# Why does a step-threshold cross section give an activation energy below the threshold?

## Question

I am trying to get a thermal rate constant from a very simple reactive cross section. Two hard spheres react whenever they collide with a relative kinetic energy of at least $E_0$, so $\sigma=\pi d^2$ above $E_0$ and $\sigma=0$ below.

I expected the collision rate times $e^{-E_0/k_BT}$, with an activation energy equal to $E_0$. Instead, the result is supposed to contain an extra factor $1+E_0/k_BT$, and the activation energy is supposed to come out *lower* than $E_0$ at low temperature. How does this follow from the Maxwell distribution? And how can the activation energy lie below an energy under which nothing reacts?

I would also like to see numbers for a model of D + H₂ at 300 K, with an assumed threshold of 0.3 eV.

## Answer

The extra factor comes from the distribution of energy among collisions. The activation energy can fall below $E_0$ because it is a difference of two mean energies: that of the pairs that react, minus that of all pairs. Both statements follow from the premises below.

### Premises and conventions

1. The gas is dilute and contains two distinct species A and B, with masses $m_A$, $m_B$ and number densities $n_A$, $n_B$. They react in independent binary collisions, and the velocities of the partners are uncorrelated before they meet.
2. Translation is classical and nonrelativistic. Both species keep Maxwell velocity distributions at the same temperature $T$ while the reaction proceeds.
3. The partners are hard spheres whose radii add up to $d$. They collide when the impact parameter is smaller than $d$, so the collision cross section is $\pi d^2$.
4. A collision leads to reaction if the relative kinetic energy $E$ is at least $E_0>0$, whatever the impact parameter and the internal states. Below $E_0$ there is no reaction. Neither $d$ nor $E_0$ depends on temperature.

With the relative speed $v=|\mathbf v_A-\mathbf v_B|$ and the reduced mass $\mu=m_Am_B/(m_A+m_B)$, the relative kinetic energy is $E=\mu v^2/2$. Premises 3 and 4 give the reactive cross section

$$
\sigma(E)=\begin{cases}0, & E<E_0,\\ \pi d^2, & E\ge E_0.\end{cases}\tag{1}
$$

The rate constant $k$ is defined so that the number of forward reactions per unit volume and time is $k\,n_An_B$. Energies are per pair of particles, and $k_B$ is Boltzmann's constant. The activation energy is defined by the local slope of the Arrhenius plot:

$$
E_a=k_BT^2\,\frac{d\ln k}{dT}=-\frac{d\ln k}{d\beta},\qquad \beta=\frac{1}{k_BT}.\tag{2}
$$

The reduced threshold is $x=E_0/k_BT$.

### Step 1: The rate constant is an average of $v\sigma$

By premise 2, species $i$ has the normalised velocity distribution

$$
f_i(\mathbf v_i)=\left(\frac{m_i}{2\pi k_BT}\right)^{3/2}\exp\left(-\frac{m_iv_i^2}{2k_BT}\right).
$$

Take one A particle with velocity $\mathbf v_A$. In its rest frame, the B particles with velocities in $d^3v_B$ arrive with the flux $v\,n_Bf_B\,d^3v_B$. By the definition of a cross section, the reaction rate for this A particle is that flux times $\sigma$.

There are $n_Af_A\,d^3v_A$ such A particles per unit volume. The two distributions multiply because the velocities are uncorrelated, and each pair is counted once because the species are distinct. Integrating over both velocities and dividing by $n_An_B$ gives

$$
k=\iint v\,\sigma(E)\,f_A(\mathbf v_A)\,f_B(\mathbf v_B)\,d^3v_A\,d^3v_B.\tag{3}
$$

### Step 2: Remove the centre-of-mass motion

Let $M=m_A+m_B$, and introduce the centre-of-mass velocity $\mathbf V$ and the relative velocity $\mathbf v$ through

$$
\mathbf v_A=\mathbf V+\frac{m_B}{M}\mathbf v,\qquad \mathbf v_B=\mathbf V-\frac{m_A}{M}\mathbf v.
$$

For each Cartesian component, the determinant of this transformation is $-(m_A+m_B)/M=-1$. Its modulus is one, so $d^3v_A\,d^3v_B=d^3V\,d^3v$. In the kinetic energy the cross terms cancel, leaving

$$
m_Av_A^2+m_Bv_B^2=MV^2+\mu v^2.
$$

Since also $m_Am_B=M\mu$, the product $f_Af_B$ splits into a normalised Maxwell distribution of $\mathbf V$ with mass $M$ and one of $\mathbf v$ with mass $\mu$.

The factor $v\sigma$ does not depend on $\mathbf V$, so the integral over $\mathbf V$ gives one. It does not depend on the direction of $\mathbf v$ either, so the angular integral gives $4\pi$. Equation (3) becomes

$$
k=\int_0^\infty v\,\sigma\,f(v)\,dv,\qquad f(v)=4\pi v^2\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}e^{-\mu v^2/2k_BT}.\tag{4}
$$

Here $f(v)$ is the distribution of relative speed over all A–B pairs. Its moments follow from the Gaussian integrals $\int_0^\infty v^3e^{-av^2}dv=1/(2a^2)$ and $\int_0^\infty v^4e^{-av^2}dv=3\sqrt\pi/(8a^{5/2})$, with $a=\mu/2k_BT$:

$$
\langle v\rangle=\sqrt{\frac{8k_BT}{\pi\mu}},\qquad \langle E\rangle=\frac{\mu}{2}\langle v^2\rangle=\frac32k_BT.\tag{5}
$$

### Step 3: Change from speed to energy

From $E=\mu v^2/2$ we have $v^2=2E/\mu$ and $v\,dv=dE/\mu$, hence $v^3dv=2E\,dE/\mu^2$. The constants in (4) then combine to

$$
4\pi\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}\frac{2}{\mu^2}=\sqrt{\frac{8}{\pi\mu}}\,(k_BT)^{-3/2}=\frac{\langle v\rangle}{(k_BT)^2}.
$$

The rate constant is therefore

$$
k=\frac{\langle v\rangle}{(k_BT)^2}\int_0^\infty E\,\sigma(E)\,e^{-E/k_BT}\,dE.\tag{6}
$$

### Step 4: Insert the step

With the cross section (1), the integral starts at $E_0$. Substituting $u=E/k_BT$ gives

$$
k=\pi d^2\langle v\rangle\int_x^\infty u\,e^{-u}\,du.
$$

One integration by parts yields

$$
\int_x^\infty u\,e^{-u}\,du=\Big[-u\,e^{-u}\Big]_x^\infty+\int_x^\infty e^{-u}\,du=(1+x)\,e^{-x},\tag{7}
$$

and so

$$
\boxed{k=\pi d^2\,\langle v\rangle\,(1+x)\,e^{-x}}\tag{8}
$$

Setting $x=0$ counts every collision, so $z=\pi d^2\langle v\rangle$ is the rate constant for collisions. The normalised distribution of reduced energy among these collisions is $u\,e^{-u}$, and $(1+x)e^{-x}$ is the fraction of them that reach the threshold.

The fraction you expected, $e^{-x}$, is the tail of the distribution $e^{-u}$. The additional weight $u$ has two sources. One factor $\sqrt u$ comes from the volume of velocity space, $v^2dv\propto\sqrt E\,dE$, and the other from the flux, which is proportional to $v$. This weight turns $e^{-x}$ into $(1+x)e^{-x}$.

### Step 5: Differentiate to get the activation energy

Since $\langle v\rangle\propto T^{1/2}$ and $d$ is constant, equation (8) gives

$$
\ln k=\text{const}+\tfrac12\ln T+\ln(1+x)-x.
$$

Because $E_0$ is constant, $dx/dT=-x/T$, and

$$
\frac{d\ln k}{dT}=\frac{1}{2T}-\frac{x}{T(1+x)}+\frac{x}{T}.
$$

Multiplying by $k_BT^2$, as definition (2) requires, and using $xk_BT=E_0$, we obtain

$$
\boxed{E_a=E_0+\frac{k_BT}{2}-k_BT\,\frac{x}{1+x}}\tag{9}
$$

The first term comes from the exponential and the second from the mean speed. The third comes from the factor $1+x$, and it is negative because that factor decreases as the temperature rises.

Writing $x/(1+x)=1-1/(1+x)$ gives two equivalent forms:

$$
E_a=E_0-\frac{k_BT}{2}+\frac{k_BT}{1+x}=E_0+\frac{k_BT}{2}\,\frac{1-x}{1+x}.\tag{10}
$$

The last form shows that $E_a$ is below $E_0$ for $k_BT<E_0$, equal to it at $k_BT=E_0$, and above it for $k_BT>E_0$. The middle form gives the low-temperature behaviour,

$$
\boxed{E_a\simeq E_0-\frac{k_BT}{2}\qquad(x\gg1)}\tag{11}
$$

In this limit $1+x\simeq x\propto T^{-1}$, so the factor multiplying $e^{-x}$ in (8) varies as $T^{1/2}\,T^{-1}=T^{-1/2}$.

Equations (8) to (10) hold for every $x>0$ under premises 1 to 4. Equation (11) drops the positive remainder $k_BT/(1+x)$.

The differentiation in Step 5 gives a single curve for $E_a/E_0$ against $k_BT/E_0$, whatever the values of $d$ and $\mu$, plotted here together with the low-temperature form (11). The full result (10) starts at the threshold and at first follows the straight line $E_0-k_BT/2$ downwards. As the remainder grows, it leaves that line, passes through a shallow minimum and rises above $E_0$ at $k_BT=E_0$.

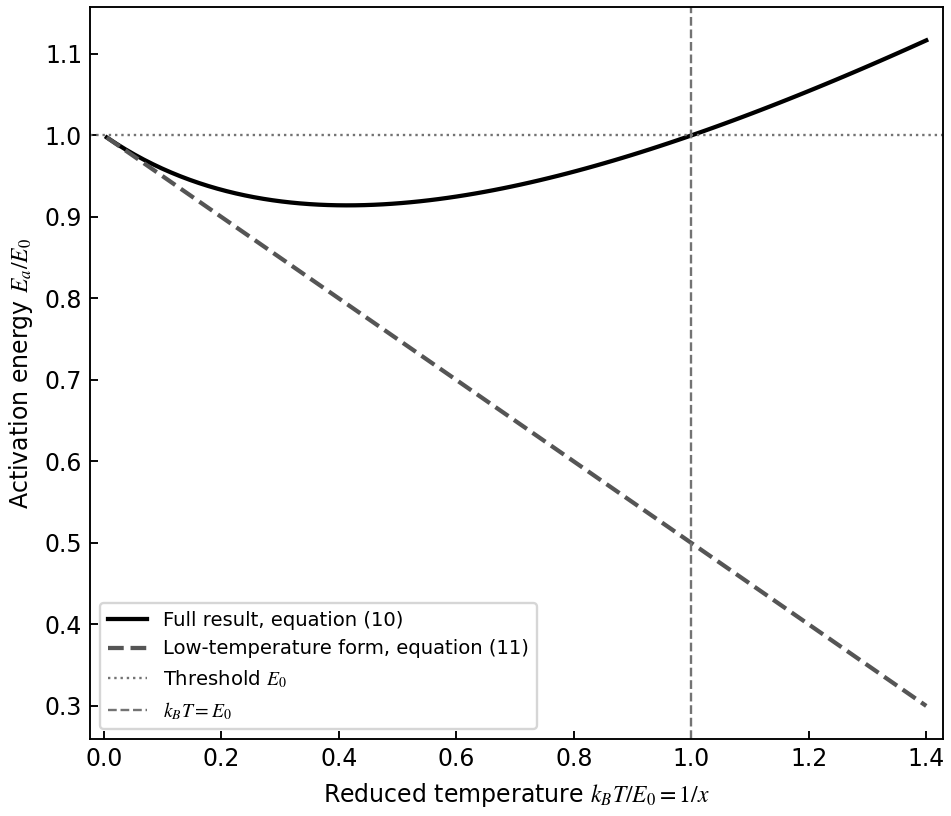

### Step 6: Why $E_a<E_0$ needs no reaction below threshold

In terms of $\beta$, equation (6) reads

$$
k=\sqrt{\frac{8}{\pi\mu}}\;\beta^{3/2}\int_0^\infty E\,\sigma(E)\,e^{-\beta E}\,dE.
$$

The cross section is bounded and independent of $\beta$, and the exponential ensures convergence for $\beta>0$, so we may differentiate under the integral. Definition (2) gives

$$
E_a=\frac{\int_0^\infty E^2\sigma(E)\,e^{-\beta E}\,dE}{\int_0^\infty E\,\sigma(E)\,e^{-\beta E}\,dE}-\frac{3}{2\beta}.
$$

By (6), $E\,\sigma(E)\,e^{-\beta E}dE$ is proportional to the rate of reactions with energies in $dE$. The ratio of integrals is thus the mean energy $\langle E\rangle_r$ of the reactive collisions. By (5), the subtracted term is the mean relative energy of all pairs. This is Tolman's relation:

$$
E_a=\langle E\rangle_r-\langle E\rangle.\tag{12}
$$

For the step, integration by parts and (7) give $\int_x^\infty u^2e^{-u}du=x^2e^{-x}+2(1+x)e^{-x}$. Hence

$$
\langle E\rangle_r=k_BT\,\frac{x^2+2x+2}{1+x}=E_0+k_BT+\frac{k_BT}{1+x}.\tag{13}
$$

The mean energy of the reactive collisions exceeds $E_0$ at every temperature. For $x\gg1$ the excess approaches $k_BT$, whereas the amount subtracted in (12) is $\tfrac32k_BT$. The difference is the $-k_BT/2$ in (11). Subtracting $\tfrac32k_BT$ from the full expression (13) reproduces (10).

### Numerical illustration: a model of D + H₂

Take D + H₂ → HD + H at $T=$ 300 K, with masses of 2.014 amu for D and 2.016 amu for H₂. The model has the assumed threshold $E_0=$ 0.3 eV and an assumed collision distance $d=$ 0.2 nm. The results below belong to this step model with these assumed parameters.

| Quantity | Value |
|---|---|
| Reduced mass $\mu$ | 1.01 amu |
| Thermal energy $k_BT$ | 25.9 meV |
| Reduced threshold $x$ | 11.6 |
| Cross section $\pi d^2$ | 1.26 × 10⁻¹⁵ cm² |
| Mean relative speed $\langle v\rangle$ | 2.51 km/s |
| Collision rate constant $z$ | 3.16 × 10⁻¹⁰ cm³/s |
| Boltzmann factor $e^{-x}$ | 9.12 × 10⁻⁶ |
| Reactive fraction $(1+x)e^{-x}$ | 1.15 × 10⁻⁴ |

Equation (8) gives $k=$ 3.63 × 10⁻¹⁴ cm³/s. This is 12.6 times the value $z\,e^{-x}$ that you expected.

Equation (9) gives $E_a=$ 289.1 meV. The limiting form (11) gives 287.1 meV, which falls short by the remainder $k_BT/(1+x)=$ 2.05 meV.

In terms of (12), the reactive collisions have a mean energy of 327.9 meV, which is above the threshold, and the mean over all pairs is 38.8 meV. Their difference, the activation energy, lies 10.9 meV below the threshold.